# Who ionizes in an avalanche?

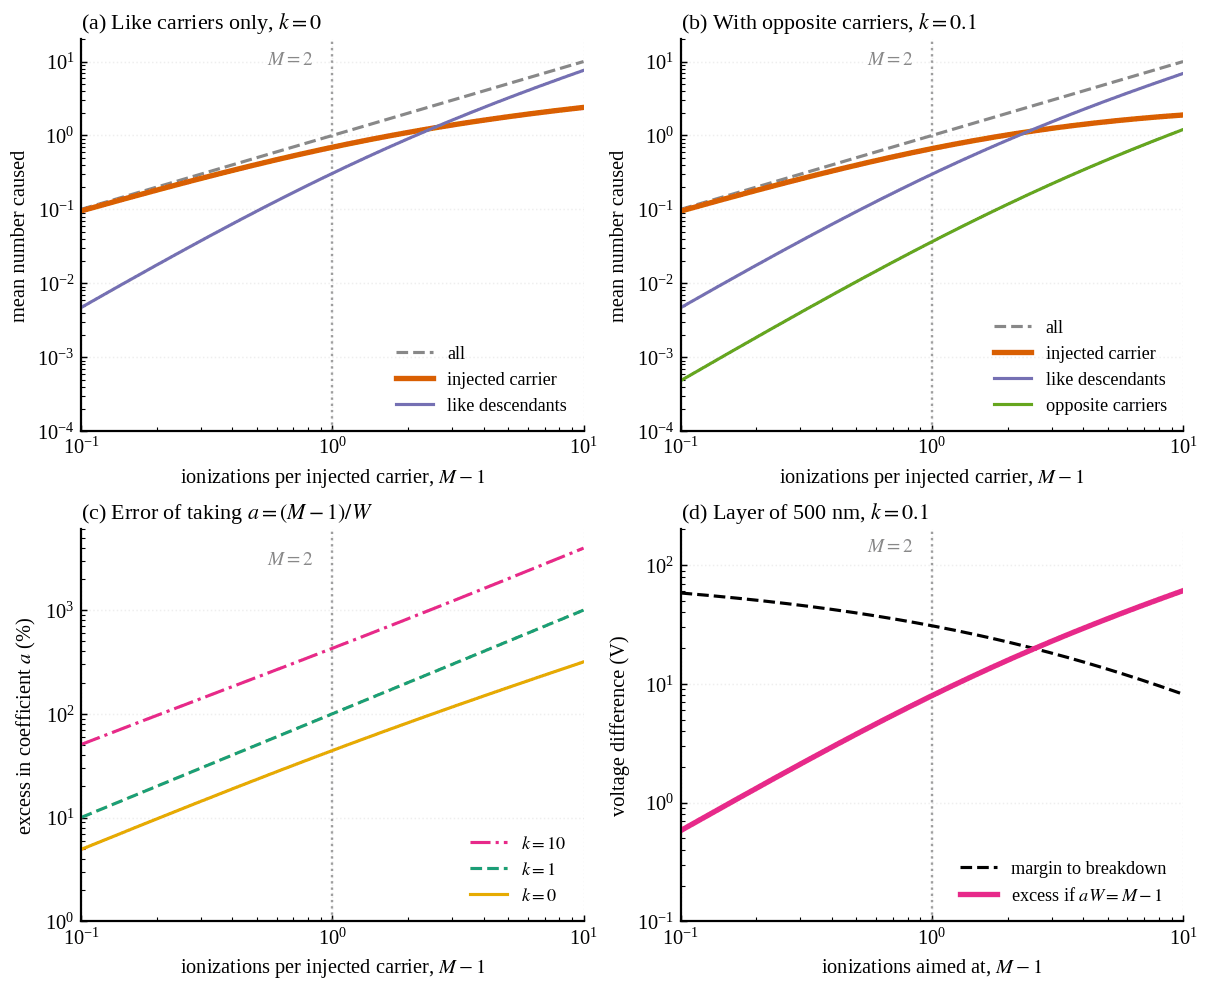

A carrier enters one edge of a uniform high-field layer of width $W$ and creates electron–hole pairs on its way across. Like carriers share its type and direction; opposite carriers drift back. They cause $a$ and $ka$ ionizations per unit path. The gain $M$ is the mean number of like carriers leaving per carrier injected.

The curves come from a local model: the chance of ionizing ignores a carrier's history. The injected carrier's own ionizations then follow Poisson statistics, with mean $aW$. After each event, either like carrier may be followed as "the injected one".

## Exercise

1. **Panel (a).** At $M=2$, what fraction of injected carriers cross without ionizing? What is the mean gain of the rest?
2. **Panel (b).** At the right edge, how far into the layer is the average pair born, as a fraction of $W$?
3. **Panel (c).** At what gain does $a=(M-1)/W$ give twice the true coefficient, for $k=0$ and for $k=1$? Find the $k=0$ answer again in panel (a) and explain it.
4. **Panel (d).** Both voltages are measured from the correct one for the gain aimed at. What is $aW$ at breakdown? What happens if someone aims at $M=5$ by setting $aW=M-1$?

## Solution

**1.** The orange curve meets the dotted line at about 0.7. The fraction without an event is $e^{-0.7}\approx0.50$. These carriers contribute 0.5 to the mean gain of 2, so the others average $(2-0.5)/0.5=3$.

**2.** A pair born at depth $x$ sends a like carrier over the remaining $W-x$ and an opposite carrier back over $x$. With mean birth depth $\bar{x}$,

$$\frac{\text{green}}{\text{blue}}=\frac{k\,\bar{x}}{W-\bar{x}}.$$

Reading 1.2 and 7 gives a ratio of 0.17. Dividing by $k=0.1$ gives 1.7, hence $\bar{x}/W=1.7/2.7\approx0.63$. Births lean towards the exit because like carriers accumulate in that direction. This gives opposite carriers the longer average path.

**3.** Twice the true value is an excess of 100%. The yellow curve reaches it at $M-1\approx2.5$, so $M\approx3.5$; the teal curve does so at $M=2$. In panel (a), the orange and blue curves cross at the same abscissa as the yellow reading. There descendants cause as many ionizations as the injected carrier, so crediting it with all of them doubles $a$. With $k=1$, opposite carriers also contribute, and the injected carrier's share falls to half at a lower gain.

**4.** Where the curves cross, the mistaken setting lands exactly on breakdown. Since that setting is $aW=M-1$, the crossing's abscissa is itself the answer: $aW\approx2.6$.

For $M=5$, look at $M-1=4$. The magenta curve is near 30 V and the black one near 15 V, so the layer is driven roughly 15 V past breakdown, where no finite mean gain exists. The volts belong to an illustrative field law with $k$ held at 0.1; in real layers $k$ varies with field.